PROBLEM

Disilane, Si₂H₆, is strongly diluted in N₂ at 800 K. It is treated as a model molecule with one dissociation channel, in the low-pressure limit. Collisions with N₂ follow the exponential-down model with an assumed mean down-step a = 30 meV. The density of states is taken as constant near the threshold.

(i) Derive the weak-collision efficiency β, the ratio of the dissociation rate to its strong-collision value.

(ii) Each change below is made alone, starting from the conditions above. Predict the sign and the size of its effect, first by reasoning and then by calculation.

A. The temperature rises to 900 K; a stays fixed. Find the effect on β.
B. The bath gas is replaced by a model gas with an assumed a = 60 meV; the collision frequency stays fixed. Find the effect on β and on the rate coefficient.
C. The total pressure is doubled at fixed temperature and composition. Find the effect on β and on the rate coefficient.
D. The temperature rises to 900 K as in A, but a is now assumed proportional to T. Find the effect on β.
E. The dissociation threshold is lowered by an assumed 20 meV; all other molecular parameters stay fixed. Find the effect on β and on the rate coefficient.

SOLUTION TO (i)

Premises and conventions

Energies are per molecule. E is the internal energy of the molecule, E₀ the threshold, and Z the collision frequency of one molecule with the bath gas, taken as independent of E. A molecule that is lifted above E₀ dissociates before its next collision, so none returns from there. Dissociation is slow enough for the population below E₀ to be stationary.

Near the threshold the equilibrium population per unit energy is

f(E) = (ρ₀/Q) exp(−E/kT),

with constant density of states ρ₀ and partition function Q. The threshold lies so far above the ground state that the energy range below it may be extended to infinity. Nearly all molecules lie far below E₀ and keep their equilibrium population.

Energy-transfer probabilities

A downward step of size z has probability density (1/N) exp(−z/a). The mean size of the downward steps is therefore a. Detailed balance with f(E) multiplies the upward density by exp(−z/kT), which gives (1/N) exp(−bz) with

b = 1/a + 1/kT.

The probabilities of all steps add up to 1, so

N = a + 1/b = a(a + 2kT)/(a + kT).

Population below the threshold

Let y = E₀ − E be the depth below the threshold, and write the actual population as f(E) h(y). Far below the threshold h → 1. In the steady state, the gain of each level by collisions equals its loss. With detailed balance this condition becomes

N h(y) = I₁ + I₂,
I₁ = ∫ from y to ∞ of exp[−(w − y)/a] h(w) dw,
I₂ = ∫ from 0 to y of exp[−b(y − w)] h(w) dw.

The derivatives are I₁′ = I₁/a − h and I₂′ = h − b I₂. Hence

N h′ = I₁/a − b I₂,
N h″ = I₁/a² + b² I₂ − (1/a + b) h.

In the combination h″ + (b − 1/a) h′ − (b/a) h the integrals cancel:

h″ + (b − 1/a) h′ − (b/a) h = −(1/a + b) h/N.

Since N = (1 + ab)/b, the right side equals −(b/a) h. It cancels the last term on the left. With b − 1/a = 1/kT there remains

h″ + h′/kT = 0, so h = 1 − C exp(−y/kT).

The integral equation at y = 0 fixes C. There I₂ = 0 and I₁ = a − C/b, so

(a + 1/b)(1 − C) = a − C/b, which gives C = 1/(ab) = kT/(a + kT).

Just below the threshold the population is thus reduced to the fraction h(0) = a/(a + kT) of its equilibrium value.

Rate coefficient

From depth y, a collision lifts the molecule above E₀ with probability exp(−by)/(bN). The population at that depth is f(E₀) exp(y/kT) h(y). Because b − 1/kT = 1/a, the first-order rate coefficient is

k_uni = [Z f(E₀)/(bN)] ∫ from 0 to ∞ of exp(−y/a) h(y) dy.

The integral equals a − C/b = a²(a + 2kT)/(a + kT)², and bN = (a + 2kT)/kT. Therefore

k_uni = Z f(E₀) kT · a²/(a + kT)².

A strong collision leaves the molecule with the equilibrium distribution, whatever its energy was before. The probability of ending above E₀ is then the integral of f from E₀ to ∞, which is f(E₀) kT. The strong-collision rate coefficient is k_sc = Z f(E₀) kT. The ratio is

β = k_uni/k_sc = [a/(a + kT)]².

At the starting conditions kT = 68.9 meV and β = 0.0919.

SOLUTION TO (ii)

Key to the reasoning

With r = a/kT the result reads β = [r/(1 + r)]². It rises with r and depends on nothing else. For each change it is enough to ask what happens to r. The size of a small change follows from the logarithmic derivatives

∂ln β/∂ln a = s, ∂ln β/∂ln T = −s (a fixed), with s = 2kT/(a + kT) = 2/(1 + r).

The exponent s lies between 0 and 2 and falls as r grows. At the starting conditions s = 1.39.

Change A: higher temperature, fixed a

Reasoning. The down-step stays the same while kT grows, so r falls and β must fall. Along the way s rises from 1.39 to 1.44. The ratio of new to old β therefore lies between (T₂/T₁)^(−s) taken with the final s and the same power taken with the initial s, that is, between 0.8438 and 0.8486.

Calculation. At 900 K, kT = 77.6 meV and

β = 0.0778, β(new)/β(old) = 0.8462.

The efficiency falls by 15.4 %.

Consequence for an Arrhenius plot. With the apparent activation energy defined as kT² d ln k_uni/dT, the factor β contributes

kT² d ln β/dT = −2(kT)²/(a + kT).

At 800 K this is −96.1 meV. At fixed a, weak collisions thus lower the apparent activation energy relative to strong collisions.

Change B: larger down-step

Reasoning. Doubling a doubles r, so β rises. Since s is less than 2, the gain is less than fourfold. As a grows, s falls from 1.39 to 1.07. The gain therefore lies between 2 raised to the final s and 2 raised to the initial s, that is, between 2.10 and 2.63.

Calculation.

β = 0.217, β(new)/β(old) = [2(a + kT)/(2a + kT)]² = 2.36,

where a is the original down-step. With Z fixed, k_sc is unchanged, so k_uni rises by the same factor of 2.36.

Change C: doubled pressure

Reasoning. Pressure changes how often collisions occur, not how much energy each one transfers. Both a and kT are unchanged, so r and β are unchanged. The premises still include the low-pressure limit at the doubled pressure.

Calculation. At fixed temperature and composition, Z is proportional to the number density of the bath gas and hence, for an ideal gas, to the pressure. From k_uni = Z f(E₀) kT β,

β(new)/β(old) = 1, k_uni(new)/k_uni(old) = 2.

The higher rate coefficient is no sign of a higher collision efficiency.

Change D: higher temperature, a proportional to T

Reasoning. The down-step and kT grow by the same factor. Their ratio r stays fixed, and the fall found in A disappears.

Calculation. The new down-step is 33.8 meV. Then

β = 0.0919, β(new)/β(old) = 1.

More generally, let a be proportional to T^m. The dependence through a contributes ms to d ln β/d ln T, and the direct dependence on kT contributes −s. The sum is

d ln β/d ln T = (m − 1)s.

The efficiency falls on heating for m < 1, stays constant for m = 1 and rises for m > 1. The sign of a temperature effect on β therefore cannot be stated until the temperature dependence of a is specified.

Does β rise or fall on heating when a is proportional to T^m? The plot shows β against T for m = 0, 1 and 2, with a = 30 meV at 800 K in each case. From their common point at this temperature, the curve for m = 0 falls on heating, that for m = 1 stays level and that for m = 2 rises.

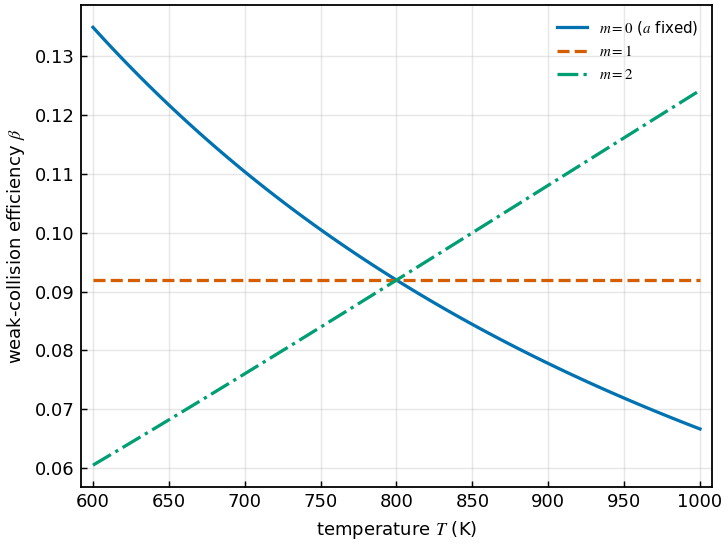

Change E: lower threshold

Reasoning. Under the premise of a constant density of states, the shape of the population near the threshold is the same wherever the threshold lies. Neither a nor kT changes, so β is unchanged. More molecules are found near the lower threshold, however, and the rate coefficient rises.

Calculation. With Z, ρ₀ and Q fixed, k_uni depends on E₀ through f(E₀) alone. Lowering E₀ by δ gives

β(new)/β(old) = 1, k_uni(new)/k_uni(old) = exp(δ/kT) = 1.34.

Strong and weak collisions gain the same factor.

ANSWERS

A. β falls by the factor 0.846.
B. β and k_uni both rise by the factor 2.36.
C. β is unchanged; k_uni doubles.
D. β is unchanged.
E. β is unchanged; k_uni rises by the factor 1.34.

The numerical values belong to the model with its assumed energy-transfer parameters. The signs in A and B hold for every positive a and T under the stated premises.